SOLUTION KEY: LOCAL COMPRESSIBILITY AND THERMAL SUSCEPTIBILITY

Conventions. A classical one-component fluid of one-site particles of mass m has temperature T and chemical potential μ. β = 1/(kT), where k is the Boltzmann constant, and Λ = h/√(2πmkT) is the thermal wavelength. The external potential V(r) and the interactions between particles do not depend on μ or T. ρ̂(r) = Σᵢ δ(r − rᵢ) is the density operator and ρ(r) = ⟨ρ̂(r)⟩ is its grand-canonical mean. The two profiles are

χ_μ(r) = ∂ρ(r)/∂μ at fixed T and V,
χ_T(r) = ∂ρ(r)/∂T at fixed μ and V.

The state is a single stable phase in which these derivatives exist and may be exchanged with the integrals and the wall limit below.

PROBLEM 1. Fluctuation formulas

Express χ_μ and χ_T as covariances, and find the integral of χ_μ over a finite container.

Solution. A microstate with N particles and energy H, kinetic and external energy included, has the weight exp[−β(H − μN)]. If λ is a parameter of the weight and Y = ∂ln(weight)/∂λ, the quotient rule applied to the normalised average gives

∂⟨X⟩/∂λ = ⟨XY⟩ − ⟨X⟩⟨Y⟩ = cov(X, Y)

for any X that does not depend on λ. For λ = μ, Y = βN. For λ = T, Y = (H − μN)/(kT²). With X = ρ̂(r),

χ_μ(r) = β cov(ρ̂(r), N),
χ_T(r) = cov(ρ̂(r), H − μN)/(kT²).

Since ∫dr ρ̂(r) = N, integration of the first line gives

∫dr χ_μ(r) = β var(N).

PROBLEM 2. The one-body Ornstein–Zernike equation for χ_μ

The intrinsic free energy functional is F[ρ] = kT ∫dr ρ[ln(Λ³ρ) − 1] + F_ex[ρ]. Let c₁(r) = −β δF_ex/δρ(r) and c₂(r,r′) = δc₁(r)/δρ(r′). Derive the equation for χ_μ and solve it in the bulk.

Solution. The equilibrium profile makes F[ρ] + ∫dr ρ(V − μ) stationary, so

ln[Λ³ρ(r)] − c₁(r) + βV(r) = βμ.   (A)

At fixed T, c₁ changes with μ through the profile alone. Differentiation of (A) gives

χ_μ(r)/ρ(r) − ∫dr′ c₂(r,r′) χ_μ(r′) = β,

and therefore

χ_μ(r) = ρ(r)[β + ∫dr′ c₂(r,r′) χ_μ(r′)].

In a bulk fluid of density ρ_b, χ_μ is a constant χ_b. With ĉ = ∫dr′ c₂,

χ_b = βρ_b S₀, S₀ = 1/(1 − ρ_b ĉ).

PROBLEM 3. The corresponding equation for χ_T

Differentiate (A) with respect to T at fixed μ and identify the source term.

Solution. Three terms depend on T explicitly: ∂ln Λ³/∂T = −3/(2T), ∂β/∂T = −β/T, and c₁ at fixed profile. Hence

χ_T(r) = ρ(r){3/(2T) + β[V(r) − μ]/T + (∂c₁(r)/∂T)_ρ + ∫dr′ c₂(r,r′) χ_T(r′)}.

The entropy functional is S[ρ] = −(∂F/∂T)_ρ. Its derivative with respect to the density is

δS/δρ(r) = k[3/2 − ln(Λ³ρ) + c₁ + T(∂c₁/∂T)_ρ].

By (A), c₁ − ln(Λ³ρ) = β(V − μ). The first three terms in the braces therefore equal β δS/δρ(r), and

χ_T(r) = ρ(r)[β δS/δρ(r) + ∫dr′ c₂(r,r′) χ_T(r′)].

Both profiles obey the same linear equation. The source is β for χ_μ and β δS/δρ(r) for χ_T.

PROBLEM 4. Contact density at an attracting wall

A planar wall excludes particle centres from z < 0. For z > 0 it exerts a smooth potential V(z) that vanishes far away, where the fluid is bulk at pressure p. Find ρ(0⁺).

Solution. Balance the forces per area on the fluid between the wall and a plane deep in the bulk.

(i) Hard core. A particle arriving with normal speed v receives the momentum 2mv. With the Maxwell distribution f(v) of one velocity component, the push is

ρ(0⁺) ∫₀^∞ dv f(v) v · 2mv = ρ(0⁺) m⟨v²⟩ = kTρ(0⁺).

(ii) Wall potential. Its force is −∫₀^∞ dz ρ(z)V′(z).

(iii) Fluid beyond the plane. Its push is −p.

Forces between particles inside the region cancel in pairs. The sum vanishes in equilibrium:

kTρ(0⁺) = p + ∫₀^∞ dz ρ(z)V′(z).   (B)

At a purely hard wall V′ = 0 for z > 0, and ρ(0⁺) = βp.

PROBLEM 5. Contact values of the susceptibilities

Let s_b be the bulk entropy per volume. Find χ_μ(0⁺) and χ_T(0⁺).

Solution. The Gibbs–Duhem relation dp = ρ_b dμ + s_b dT gives (∂p/∂μ)_T = ρ_b and (∂p/∂T)_μ = s_b. Differentiation of (B) yields

χ_μ(0⁺) = β[ρ_b + ∫₀^∞ dz V′(z)χ_μ(z)],
χ_T(0⁺) = β[s_b − kρ(0⁺) + ∫₀^∞ dz V′(z)χ_T(z)].

The term −kρ(0⁺) comes from the factor T on the left of (B). At a purely hard wall the integrals vanish and kρ(0⁺) = p/T, so

χ_μ(0⁺) = βρ_b,
χ_T(0⁺) = β(s_b − p/T).

PROBLEM 6. Rinse water at a weakly attracting wafer surface

Rinse water at 300 K and 10⁵ Pa touches a planar wafer surface. Treat it as a one-site model liquid with these assumed parameters:

bulk density ρ_b = 33 nm⁻³
bulk fluctuation factor S₀ = 0.06
thermal expansion coefficient at fixed pressure α = 3 × 10⁻⁴ K⁻¹
entropy per particle s_b/ρ_b = σk with σ = 6

The wall potential is V(z) = −ε(1 − z/w) for 0 < z < w and zero beyond, with assumed depth ε = 15 meV and width w = 0.3 nm. Assume also the trial profile

ρ(z) = ρ_b + (ρ₀ − ρ_b)e^(−z/ξ), ξ = 0.4 nm,

with ξ independent of μ and T. Find the contact values ρ₀, χ_μ(0⁺) and χ_T(0⁺), and the wall contribution to the number variance.

Solution.

Step 1: contact density. Inside the well V′ = ε/w. The average of e^(−z/ξ) over the well is

g = (ξ/w)(1 − e^(−w/ξ)) = 0.704.

Equation (B) becomes ρ₀ = βp + βε[ρ_b + (ρ₀ − ρ_b)g], hence

ρ₀ = [βp + βε(1 − g)ρ_b]/(1 − βεg).

Here βε = 0.580, the denominator is 0.592, and ρ₀ = 9.63 nm⁻³. The same liquid at a purely hard wall has βp = 0.0241 nm⁻³.

Step 1 is illustrated by plotting ρ₀ against the well depth ε, with T = 300 K, p = 10⁵ Pa, ρ_b = 33 nm⁻³, w = 0.3 nm and ξ = 0.4 nm held fixed. The contact density rises ever more steeply from its hard-wall value at ε = 0 and reaches ρ_b at ε = 25.8 meV. At the assumed depth of 15 meV it is still well below ρ_b.

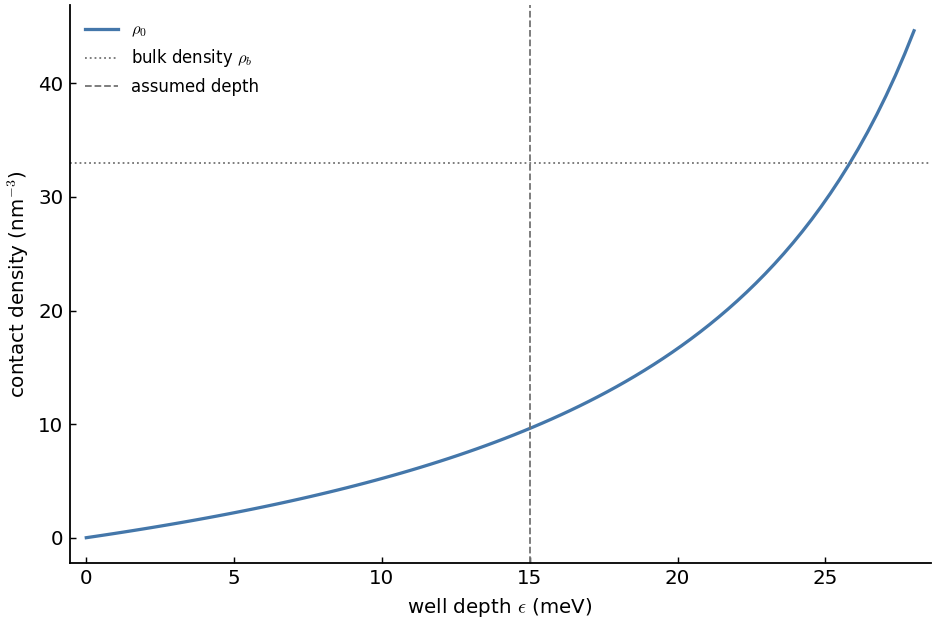

Step 2: local compressibility. Differentiation of the trial profile gives

χ_μ(z) = χ_b + [χ_μ(0⁺) − χ_b]e^(−z/ξ).

The bulk value is χ_b = βρ_bS₀ = 0.0766 nm⁻³ meV⁻¹. The contact rule of Problem 5 then gives

χ_μ(0⁺) = [βρ_b + βε(1 − g)χ_b]/(1 − βεg) = 2.18 nm⁻³ meV⁻¹.

This is 28.5 times the bulk value.

Step 3: thermal susceptibility. At fixed μ the bulk density changes with T directly and through p:

χ_T,b = (∂ρ_b/∂T)_p + (∂ρ_b/∂p)_T (∂p/∂T)_μ = −αρ_b + χ_b s_b/ρ_b.

The last term uses χ_b = ρ_b(∂ρ_b/∂p)_T, which follows from Gibbs–Duhem at fixed T. With s_b = σkρ_b,

χ_T,b = ρ_b(−α + S₀σ/T) = 0.0297 nm⁻³ K⁻¹.

The profile χ_T(z) has the same exponential form, so the contact rule gives

χ_T(0⁺) = [βs_b − ρ₀/T + βε(1 − g)χ_T,b]/(1 − βεg) = 1.07 nm⁻³ K⁻¹.

Step 4: number fluctuations. By Problem 1, var(N) = kT ∫dr χ_μ. The homogeneous part χ_b contributes ρ_bS₀ per volume. The remainder, per wall area, is

kT ∫₀^∞ dz [χ_μ(z) − χ_b] = kTξ[χ_μ(0⁺) − χ_b] = 21.7 nm⁻².

Results for the model liquid:

ρ(0⁺) = 9.63 nm⁻³
χ_μ(0⁺) = 2.18 nm⁻³ meV⁻¹
χ_T(0⁺) = 1.07 nm⁻³ K⁻¹
wall contribution to var(N) per area = 21.7 nm⁻²

The contact density is below ρ_b, while the contact compressibility is above χ_b. In this model the wall region is thus less dense than the bulk and responds more strongly to a change of μ.